# Depth profile of a weakly surface-active resist component: comments in the margin

**Conventions.** A resist film of thickness $h$ fills $0\le z\le h$. The free surface is at $z=0$ and the substrate at $z=h$. The surface-active component has local volume fraction $\phi(z)$ and film mean $\bar\phi$, and $u=\phi-\bar\phi$. The film is in equilibrium, uniform along its plane, and neither gains nor loses material. Primes are derivatives with respect to $z$. The free energy per area is

$$F[u]=\int_0^h\left[\tfrac A2u^2+\tfrac\kappa2u'^2\right]dz-g\,u(0),\qquad \int_0^h u\,dz=0,$$

with $A>0$, $\kappa>0$, $g>0$ and $\xi=(\kappa/A)^{1/2}$. The comments lead to

$$u(z)=\frac{g\xi}{\kappa}\left[\frac{\cosh((h-z)/\xi)}{\sinh(h/\xi)}-\frac{\xi}{h}\right].$$

## Comment 1, beside the functional: where did the linear term go?

**Problem 1.** The local free energy density is a smooth function $f(\phi)$, and the surface energy is a smooth function $\gamma(\phi(0))$. Why does $F$ contain a term linear in $u$ at the surface and none in the interior? What do $A$, $g$ and "neutral substrate" mean?

**Solution.** Expand the interior density to second order:

$$f(\bar\phi+u)=f(\bar\phi)+f'(\bar\phi)\,u+\tfrac12f''(\bar\phi)\,u^2 .$$

The first term integrates to a constant. The second integrates to $f'(\bar\phi)\int_0^h u\,dz=0$. It vanishes because the amount is fixed, whatever the value of $f'(\bar\phi)$. The third gives $A=f''(\bar\phi)$. The spinodal is the composition or temperature at which $f''(\bar\phi)=0$, so approaching it from the stable side means $A\to0^+$.

No such cancellation exists at the surface, since the constraint fixes the integral of $u$ and leaves $u(0)$ free. To first order,

$$\gamma(\phi(0))=\gamma(\bar\phi)-g\,u(0),\qquad g=-\gamma'(\bar\phi).$$

A positive $g$ means that the component lowers the surface energy. "Weakly surface-active" is the premise that this first-order term suffices. "Neutral substrate" is the premise that the substrate energy does not depend on $u(h)$, so no term at $z=h$ appears.

The units follow. With $u$ a pure number, $A$ is an energy per volume, $\kappa$ an energy per length and $g$ an energy per area. Hence $\xi$ is a length and $g\xi/\kappa$ a pure number.

## Comment 2, beside "the boundary conditions are": who ordered them?

**Problem 2.** Derive the differential equation and both boundary conditions from $F$. Find the Lagrange multiplier before solving for the profile.

**Solution.** Make $F-\lambda\int_0^h u\,dz$ stationary under $u\to u+\delta u$, with $\delta u$ free at both ends. Integration by parts of the gradient term gives

$$\int_0^h\left(Au-\kappa u''-\lambda\right)\delta u\,dz+\kappa u'(h)\,\delta u(h)-\left[\kappa u'(0)+g\right]\delta u(0)=0 .$$

Variations that vanish at both ends give the interior equation. Variations that do not vanish there then give the end conditions:

$$Au-\kappa u''=\lambda,\qquad u'(0)=-\frac g\kappa,\qquad u'(h)=0 .$$

The sign at $z=0$ comes from the lower limit of the integral. It makes the composition fall with depth when $g>0$, as attraction to the surface requires.

The zero slope at the substrate is a consequence of neutrality. It is a separate statement from conservation: the amount is fixed by the integral constraint, and a preferential substrate would change $u'(h)$ without letting any material out.

For the multiplier, integrate the interior equation over the film. The first term gives zero, and $u'(h)-u'(0)=g/\kappa$, so

$$-\kappa\,\frac g\kappa=\lambda h\quad\Longrightarrow\quad\lambda=-\frac gh .$$

Neither $A$ nor $\kappa$ enters. The multiplier is the shift of the exchange chemical potential per volume, measured from $f'(\bar\phi)$. The surface draws on a finite stock and lowers this potential by $g/h$.

## Comment 3, beside "the solution is": and is it the minimum?

**Problem 3.** Solve the boundary-value problem. Then show that the stationary profile has a lower free energy than every other admissible profile.

**Solution.** A constant particular solution is $\lambda/A=-g/(Ah)$. The homogeneous equation $u''=u/\xi^2$ has the solutions $\cosh((h-z)/\xi)$ and $\sinh((h-z)/\xi)$. Measuring the argument from the substrate saves work: $u'(h)=0$ removes the $\sinh$ at once. Thus

$$u=-\frac g{Ah}+C\cosh\frac{h-z}\xi,\qquad u'(0)=-\frac C\xi\sinh\frac h\xi=-\frac g\kappa .$$

The second relation gives $C=g\xi/[\kappa\sinh(h/\xi)]$. With $1/A=\xi^2/\kappa$, the constant is $-(g\xi/\kappa)(\xi/h)$, and the profile stated at the outset follows. The constraint holds because

$$\int_0^h\frac{g\xi}\kappa\,\frac{\cosh((h-z)/\xi)}{\sinh(h/\xi)}\,dz=\frac{g\xi^2}\kappa=\frac gA ,$$

which the constant term cancels over the thickness $h$.

For the minimum, add any $\eta(z)$ with $\int_0^h\eta\,dz=0$. The part of $F[u+\eta]$ linear in $\eta$ vanishes by stationarity. Since $F$ is quadratic apart from its linear surface term, what remains is

$$F[u+\eta]-F[u]=\tfrac12\int_0^h\left(A\eta^2+\kappa\eta'^2\right)dz ,$$

with no higher terms. For $A>0$ and $\kappa>0$ this is positive unless $\eta=0$. The profile is therefore the unique minimum among laterally uniform profiles.

## Comment 4, beside the term $-\xi/h$: what does conservation cost?

**Problem 4.** Compare the film with one that exchanges the component with a reservoir held at $\lambda=0$. Find the surface and substrate values, the depth where $u$ changes sign, and the amount moved towards the surface. What becomes of $-\xi/h$ in a thick film?

**Solution.** With $\lambda=0$ the constant is absent, so

$$u_{\rm res}(z)=\frac{g\xi}\kappa\,\frac{\cosh((h-z)/\xi)}{\sinh(h/\xi)},\qquad u=u_{\rm res}-\frac g{Ah}.$$

The conserved profile is the reservoir profile minus its own mean. Its end values are

$$u(0)=\frac{g\xi}\kappa\left[\coth\frac h\xi-\frac\xi h\right],\qquad u(h)=\frac{g\xi}\kappa\left[\frac1{\sinh(h/\xi)}-\frac\xi h\right].$$

The subtracted constant cancels in the difference:

$$u(0)-u(h)=\frac{g\xi}\kappa\tanh\frac h{2\xi}.$$

The top-to-bottom contrast is thus the same with and without the reservoir, while the surface value is not.

The slope $u'=-(g/\kappa)\sinh((h-z)/\xi)/\sinh(h/\xi)$ is negative for $z<h$. A strictly falling function with zero mean crosses zero once, at the depth $z_0$ given by

$$\cosh\frac{h-z_0}\xi=\frac\xi h\sinh\frac h\xi .$$

The amount moved above $z_0$, written as an equivalent thickness of pure component, is

$$M=\int_0^{z_0}u\,dz=\frac{g\xi^2}\kappa\left[1-\frac{\sinh((h-z_0)/\xi)}{\sinh(h/\xi)}-\frac{z_0}h\right].$$

In a thick film, $h/\xi\to\infty$ at fixed $z$ and $\xi$, the profile tends to $(g\xi/\kappa)e^{-z/\xi}$ and the constant tends to zero. Its integral over the film nevertheless stays at $-g/A$ for every $h$. A depletion that vanishes at each depth still balances the whole surface excess. Dropping it is allowed in the local value of $u$ and forbidden in the mass balance.

## Comment 5, beside "$\xi$ diverges at the spinodal": does the profile diverge too?

**Problem 5.** Take $A\to0^+$ at fixed $h$, $g$ and $\kappa$. Find the limiting profile. Explain with depth modes why it is finite, and decide whether the laterally uniform film may be followed to $A<0$.

**Solution.** Put $d=h/\xi$ and $s=1-z/h$. Then

$$u=\frac{gh}\kappa\,\frac{d\cosh(ds)-\sinh d}{d^2\sinh d}.$$

The terms of order $d$ in the numerator cancel. The next order is $d^3\left(s^2/2-1/6\right)$, and the denominator begins with $d^3$. Therefore

$$\lim_{A\to0^+}u=\frac{gh}\kappa\left[\frac12\left(1-\frac zh\right)^2-\frac16\right],\qquad u(0)\to\frac{gh}{3\kappa},\qquad u(h)\to-\frac{gh}{6\kappa}.$$

The prefactor $g\xi/\kappa$ diverges, but the bracket that multiplies it vanishes as $1/\xi$. The film thickness takes over as the length that sets the amplitude.

For the mode picture, let $q_n=n\pi/h$ with $n=1,2,\dots$ and $c_n=\int_0^h u\cos(q_nz)\,dz$. Multiply the interior equation by $\cos(q_nz)$ and integrate. Two integrations by parts give

$$\int_0^h u''\cos(q_nz)\,dz=\frac g\kappa-q_n^2c_n ,$$

where $g/\kappa$ is the boundary term from $u'(0)$. The multiplier drops out because the cosine has zero mean. Hence

$$c_n=\frac g{A+\kappa q_n^2},\qquad u(z)=\frac2h\sum_{n=1}^\infty c_n\cos(q_nz).$$

Each cosine has zero slope at $z=0$, yet $u'(0)=-g/\kappa$. There is no contradiction: the coefficients fall as $1/n^2$, so the series for $u$ converges uniformly, but it may not be differentiated term by term at the surface. This is why the boundary term had to be kept in the integration by parts.

At the surface,

$$u(0)=\frac{2g}h\sum_{n=1}^\infty\frac1{A+\kappa q_n^2}.$$

Each term grows as $A$ falls, so $u(0)$ rises steadily towards its spinodal value $gh/(3\kappa)$ and stays below it for $A>0$. The reservoir film has in addition the uniform mode $n=0$, which contributes $g/(Ah)$. That contribution diverges at the spinodal, and conservation removes precisely this mode.

The softest depth mode has stiffness $A+\kappa\pi^2/h^2$, which remains positive for slightly negative $A$. This does not make such a film stable. Let the deviation $\eta$ also vary along the film as $\cos(kx)$, with $\eta'^2$ replaced by $|\nabla\eta|^2$. A wave with $n=0$ and $k\neq0$ conserves the total amount and has stiffness $A+\kappa k^2$. In a laterally unbounded film $k$ can be chosen so small that this is negative whenever $A<0$. The profile is then no minimum, and the premise $A>0$ must stand.

## Comment 6, beside "the energy gained is": why a half, and what does a quartic term change?

**Problem 6.** Find $F$ at the minimum. Then add $(B/4)u^4$ to the free energy density, with no cubic term, and find the change of $u(0)$ to first order in $B$.

**Solution.** Multiply $Au-\kappa u''=\lambda$ by $u$ and integrate. The right side vanishes by conservation, and integration by parts gives

$$\int_0^h\left(Au^2+\kappa u'^2\right)dz=-\kappa u(0)u'(0)=g\,u(0).$$

The interior energy is half of this, so

$$F_{\min}=\tfrac12g\,u(0)-g\,u(0)=-\tfrac12g\,u(0).$$

Half of the surface gain pays for the distortion of the composition profile.

With the quartic term, the interior equation becomes $Au_B+Bu_B^3-\kappa u_B''=\lambda_B$. Write $u_B=u+Bv$ and $\lambda_B=\lambda+B\mu$. To first order in $B$,

$$\kappa v''-Av=u^3-\mu,\qquad v'(0)=v'(h)=0,\qquad\int_0^h v\,dz=0 .$$

Solving for $v(z)$ is unnecessary. Multiply by $u$ and integrate. On the right $\mu$ drops out and $\int_0^h u^4dz$ remains. On the left, two integrations by parts move the derivatives onto $u$:

$$\kappa u'(0)v(0)+\int_0^h v\left(\kappa u''-Au\right)dz=-g\,v(0)+\frac gh\int_0^h v\,dz=-g\,v(0).$$

Therefore

$$\frac{u_B(0)-u(0)}{u(0)}=-\frac B{g\,u(0)}\int_0^h u^4\,dz+O(B^2).$$

Since $u\propto g$, the relative change grows as $g^2$. For $B>0$ it lowers the surface enrichment.

## Comment 7, beside "near the spinodal": a film between one and two correlation lengths thick

**Problem 7.** A model resist film of thickness 30 nm equilibrates at 393 K. It is a blend of equal volumes of two polymers, each with an assumed 50 segments per chain and an assumed segment volume of 0.1 nm³. Its local free energy is that of Flory and Huggins, with an assumed interaction parameter $\chi$ = 0.0399. Further assumed parameters are $\kappa$ = 4 × 10⁻¹² J/m, independent of composition, and $g$ = 10⁻⁵ J/m². The substrate is neutral. Find the depth profile, its distance from the spinodal limit, and the first-order quartic correction.

**Solution.** For chains of $N$ segments of volume $v$, the Flory–Huggins density is

$$f=\frac{k_BT}v\left[\frac{\phi\ln\phi+(1-\phi)\ln(1-\phi)}N+\chi\phi(1-\phi)\right].$$

At $\bar\phi=1/2$ its derivatives give

$$A=f''=\frac{k_BT}v\left(\frac4N-2\chi\right),\qquad f'''=0,\qquad B=\frac{f''''}6=\frac{16\,k_BT}{3vN}.$$

The vanishing third derivative justifies the missing cubic term of Comment 6. The spinodal lies at $\chi_s=2/N$ = 0.0400, and the chosen $\chi$ is below it. The model has

- $A$ = 1.09 × 10⁴ J/m³,
- $\xi$ = 19.2 nm,
- $h/\xi$ = 1.56.

The correlation length lies between half the thickness and the full thickness. Neither the thick-film exponential nor the spinodal parabola may be assumed, so the full profile is used:

| Quantity | Value |
|---|---|
| $u(0)$ at the free surface | 0.0217 |
| $u(h)$ at the substrate | −0.00967 |
| depth $z_0$ of the sign change | 12.2 nm |
| amount moved $M$ | 0.116 nm |

The volume fraction at the free surface is 0.522, and at the substrate it is 0.490. The whole lower part of the film beyond $z_0$ supplies the enriched upper part.

To see the approach to the spinodal, keep all other parameters and vary $\chi$ through further assumed values:

| $\chi$ | $\xi$ in nm | $u(0)$, conserved | $u(0)$, reservoir |
|---|---|---|---|
| 0.038 | 4.29 | 0.00920 | 0.0107 |
| 0.0395 | 8.59 | 0.0154 | 0.0215 |
| 0.0399 | 19.2 | 0.0217 | 0.0524 |
| 0.0400 (limit) | diverges | 0.0250 | diverges |

At the chosen $\chi$ the conserved surface value has reached a fraction 0.868 of its spinodal limit. The reservoir formula would overstate it by a factor of 2.42. The mode sum explains the difference: the softest depth mode of the closed film is stiffer than the uniform mode by the factor $1+\pi^2\xi^2/h^2$ = 5.04.

The limit $A\to0^+$ of Comment 5 is illustrated by the conserved profiles $u(z)$ at the three tabulated values of $\chi$ below the spinodal, together with the limiting parabola. Held fixed are $h$ = 30 nm, $T$ = 393 K, $N$ = 50, $v$ = 0.1 nm³, $\kappa$ = 4 × 10⁻¹² J/m and $g$ = 10⁻⁵ J/m². As $\chi$ rises, the enrichment at the free surface and the depletion at the substrate both grow, and the profile approaches the finite parabola instead of diverging.

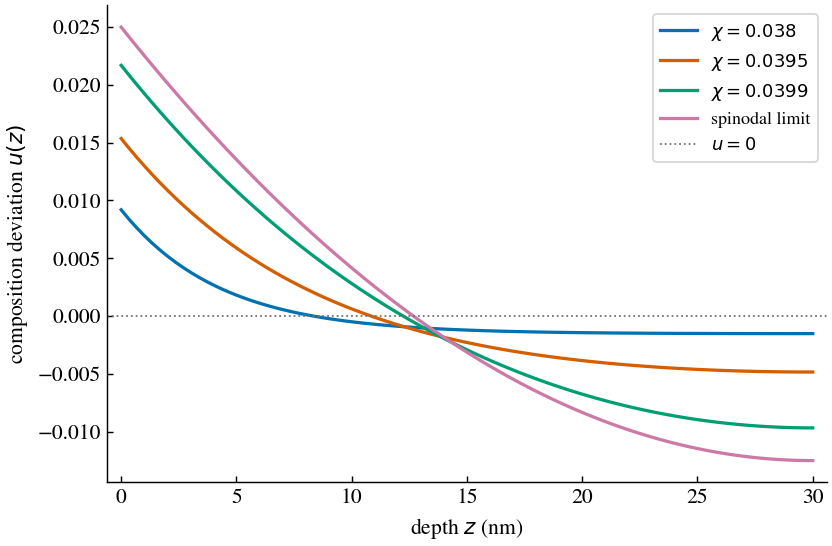

The quartic coefficient is $B$ = 5.79 × 10⁶ J/m³. Inserting the profile into the result of Comment 6 gives a relative change of $u(0)$ of −0.0130. To first order in $B$, the quartic term therefore lowers the surface enrichment by less than one twentieth at this $g$. Doubling $g$ doubles $u(0)$ in the linear profile and quadruples this relative correction.

The free energy per area falls by $g\,u(0)/2$ = 1.08 × 10⁻⁷ J/m² when the uniform film relaxes to the linear profile. With the assumed parameters, the film near its spinodal thus carries a finite composition gradient through its whole depth, with an enriched top, a depleted bottom and an unchanged mean.